RANDOM FIELDS AND THE REDUCTION FROM d TO d − 2 DIMENSIONS: PROBLEMS WITH SOLUTIONS

Conventions. The field φ(r) in d > 2 dimensions solves

−∇²φ + V'(φ) = h(r),  V(φ) = m²φ²/2 + gφ⁴/4!,  m² > 0, g ≥ 0.

The random field h is Gaussian with ⟨h(r)⟩ = 0 and ⟨h(r)h(r')⟩ = Δ δ(r − r'). Brackets denote the average over h. Functional integrals are defined on a finite periodic lattice, and results are written in continuum notation. The variables θ and θ̄ anticommute, with ∫dθ dθ̄ θ̄θ = 1. Set T' = Δ/(4π).

PROBLEM 1. For g = 0, find ⟨φφ⟩ in momentum space. Then restrict the separation of the two points to a (d − 2)-dimensional plane.

Solution. The linear equation gives φ(p) = h(p)/(p² + m²), so the correlation is

C(p) = Δ/(p² + m²)².

Split p into k in the plane and q in the two transverse directions. With zero transverse separation, q is integrated without a phase factor:

∫d²q/(2π)² Δ/(q² + k² + m²)² = (Δ/2π) ∫₀^∞ q dq/(q² + k² + m²)² = (Δ/4π)/(k² + m²).

This is the correlation of a pure model in d − 2 dimensions with weight exp(−S/T'), where S = ∫[(∇φ)²/2 + m²φ²/2].

PROBLEM 2. For g ≥ 0, write the average over h as an integral with a superfield action.

Solution. The functional ∫[(∇φ)²/2 + V(φ) − hφ] is strictly convex and grows at large φ. The field equation therefore has one solution, and its Jacobian det(−∇² + V'') is positive. An average over solutions can be written with a delta function times this determinant.

Represent the delta function by an imaginary field ω, with factor exp[−∫ω(−∇²φ + V' − h)], and the determinant by anticommuting fields ψ̄, ψ. Since ⟨exp ∫ωh⟩ = exp(Δ∫ω²/2), the weight is exp(−S_s) with

S_s = ∫d^d r [ω(−∇²φ + V') − Δω²/2 + ψ̄(−∇² + V'')ψ].

Define Φ = φ + θ̄ψ + θψ̄ + θ̄θω. Because (θ̄ψ + θψ̄)² = 2θ̄θψ̄ψ, the θ̄θ part of V(Φ) is ωV' + ψ̄V''ψ. Also ∂_θ∂_θ̄Φ = ω. Hence, after integration by parts,

S_s = ∫d^d r dθ dθ̄ [½Φ(−∇² − Δ∂_θ∂_θ̄)Φ + V(Φ)].

PROBLEM 3. Find the superrotation symmetry and the free superfield propagator.

Solution. Let ε be an anticommuting parameter and a a constant vector. Consider

δr = a εθ,  δθ̄ = (Δ/2)(a·r)ε,  δθ = 0.

The change of r² is 2(a·r)εθ, and that of θ̄θ is (Δ/2)(a·r)εθ. The combination

s = r² − (4/Δ)θ̄θ

is therefore invariant. The generator is εθ a·∇ + (Δ/2)(a·r)ε∂_θ̄. Its commutators with ∇² and with Δ∂_θ∂_θ̄ are +Δε a·∇∂_θ̄ and −Δε a·∇∂_θ̄, which cancel. No coordinate's shift depends on that coordinate itself, so the measure is unchanged to first order. The action is thus invariant.

For the propagator, put K = p² + m². The quadratic action gives ⟨φφ⟩ = Δ/K² and ⟨φω⟩ = ⟨ψψ̄⟩ = 1/K, while ⟨ωω⟩ = 0. Use

1/K = ∫₀^∞ dt e^(−Kt),  1/K² = ∫₀^∞ dt t e^(−Kt),

and transform to position space. The components combine into

⟨Φ₁Φ₂⟩ = T' ∫₀^∞ dt (4πt)^(−(d−2)/2) exp[−m²t − s₁₂/(4t)],

s₁₂ = (r₁ − r₂)² − (4/Δ)(θ̄₁ − θ̄₂)(θ₁ − θ₂).

At θ = θ̄ = 0 this is T' times the pure propagator in d − 2 dimensions, as in Problem 1.

PROBLEM 4. Show that the reduction holds for every diagram in the expansion in g.

Solution. Place the external points in a (d − 2)-dimensional plane through the origin, with θ = θ̄ = 0. Take a diagram with n interior vertices, each connected to an external point through the lines. Each line carries the t-integral of Problem 3, cut off at a common lower limit t ≥ t₀.

At fixed t values, the interior coordinates enter through one positive definite n × n matrix A, the same for each direction. The two transverse directions give

(πⁿ/det A)^(1/2) · (πⁿ/det A)^(1/2) = πⁿ/det A.

The anticommuting coordinates give

∫∏dθᵢdθ̄ᵢ exp[(4/Δ) Σ θ̄ᵢAᵢⱼθⱼ] = (4/Δ)ⁿ det A.

The determinants cancel, leaving (4π/Δ)ⁿ = 1/T'ⁿ and the integral over the remaining d − 2 directions. Each vertex thus contributes −g/T', and each line contributes T' times the pure propagator. These are the rules of the pure model with weight exp(−S/T'), where now S = ∫[(∇φ)²/2 + V(φ)] in d − 2 dimensions.

A diagram part without external points has a singular A, because a common shift of its vertices changes no s₁₂. Its anticommuting integral is zero, and such parts also cancel from the normalised pure correlations. Hence, order by order in g,

⟨φ(r₁)…φ(r_N)⟩, random field in d = ⟨φ(r₁)…φ(r_N)⟩, pure model in d − 2 at temperature T'.

PROBLEM 5. Deduce the perturbative exponents and the upper critical dimension.

Solution. The two correlation series agree term by term, so the same renormalisation gives the same correlation length as a function of m². Therefore ν(random field, d) = ν(pure, d − 2).

At criticality, write the random-field correlation as r^(−(d−4+η̄)) and the pure one in D dimensions as r^(−(D−2+η)). Setting D = d − 2 gives η̄(random field, d) = η(pure, d − 2). Both equalities concern exponents obtained from the perturbation series.

Now put φ = √T' χ. In S/T' the quartic coefficient becomes gT'/4!. In D = d − 2 dimensions its dimensionless strength is

u = gT' m^(D−4) = (gΔ/4π) m^(d−6).

For m → 0 at fixed g and Δ, u vanishes if d > 6 and grows without bound if d < 6. By this power counting the upper critical dimension is 6.

PROBLEM 6. Apply the result to a model of the diluted antiferromagnet Fe(x)Zn(1−x)F₂ in a uniform field B, on the side m² > 0.

Model. Each cation site i holds an Fe moment M with independent probability x (εᵢ = 1) or a nonmagnetic Zn ion (εᵢ = 0). Two sublattices carry signs ηᵢ = ±1, and φ is the slowly varying staggered spin amplitude. Dilution enters through the Zeeman term alone, thermal fluctuations are omitted, and φ minimises

E = ρ∫d³r [(∇φ)²/2 + V(φ)] − MB Σᵢ εᵢηᵢφ(rᵢ).

The conditions are x = 0.6 and B = 5 T. The assumed parameters are M = 4 Bohr magnetons, site volume v = 0.04 nm³, stiffness ρ = 20 meV/nm, 1/m = 5 nm and g = 1 nm⁻².

(a) Find Δ.

Solution. Minimising E gives the field equation with h(r) = (MB/ρ) Σᵢ εᵢηᵢ δ(r − rᵢ). The mean of εᵢ yields an alternating field, whose coupling to slowly varying φ is set to zero. The remainder has site variance x(1 − x), since ηᵢ² = 1. Replacing the site sum by ∫d³r/v gives

Δ = (MB/ρ)² x(1 − x)/v = 0.0201 nm⁻¹.

The coarse-grained field is taken as Gaussian, the limit that the central limit theorem gives for normalised sums over many independent sites.

(b) Find the staggered correlation for g = 0.

Solution. Here d − 2 = 1, and the pure chain at temperature T' = 0.00160 nm⁻¹ gives

⟨φ(r)φ(0)⟩ = T' e^(−mr)/(2m) = Δ e^(−mr)/(8πm).

Isotropy extends this from a line to every direction. The root-mean-square amplitude is 0.0632. In momentum space, the squared Lorentzian Δ/(p² + m²)² becomes a Lorentzian T'/(k² + m²) after integration over two transverse components.

(c) Find the decay rate to first order in g.

Solution. In the reduced chain, the quartic term shifts m² by g⟨φ²⟩/2, with ⟨φ²⟩ = T'/(2m). The decay rate becomes

κ = m + gT'/(8m²) = m + gΔ/(32πm²).

For the model values, κ = 0.205 nm⁻¹, so the decay length changes from 5 nm to 4.88 nm. Since Δ is proportional to B²x(1 − x), doubling B at fixed m, g, ρ, M, v and x quadruples the first-order shift of κ. With the other parameters fixed, the shift is largest at x = 1/2.

The first-order κ is compared with the full decay rate of the reduced chain, which is m times the gap between the two lowest levels of −½ d²/dX² + X²/2 + uX⁴/4! with u = gT'/m³. Both are plotted against B at fixed x = 0.6, M = 4 Bohr magnetons, v = 0.04 nm³, ρ = 20 meV/nm, 1/m = 5 nm and g = 1 nm⁻². The curves merge at small B, while at larger B the first-order result rises increasingly above the full one.

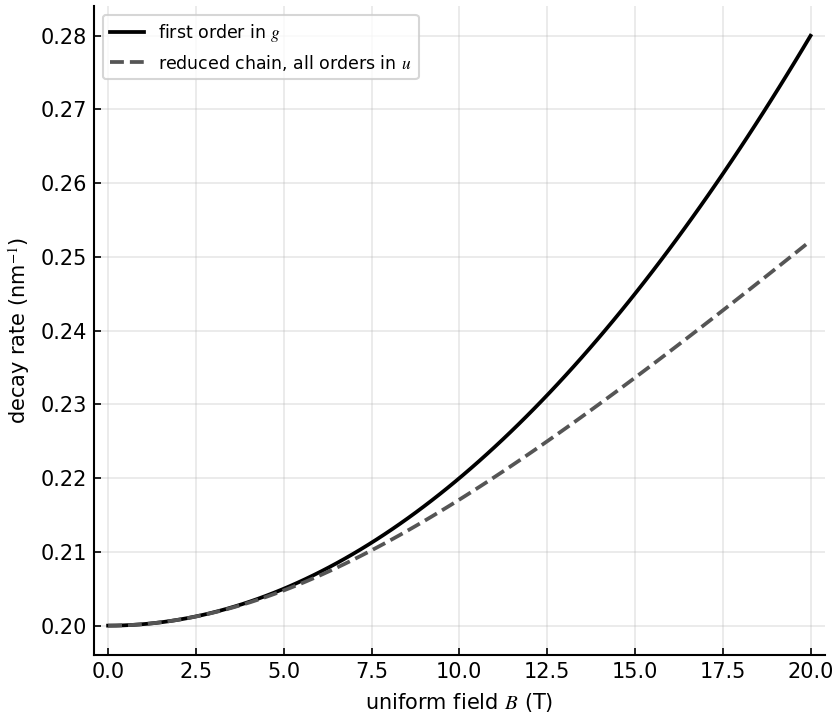

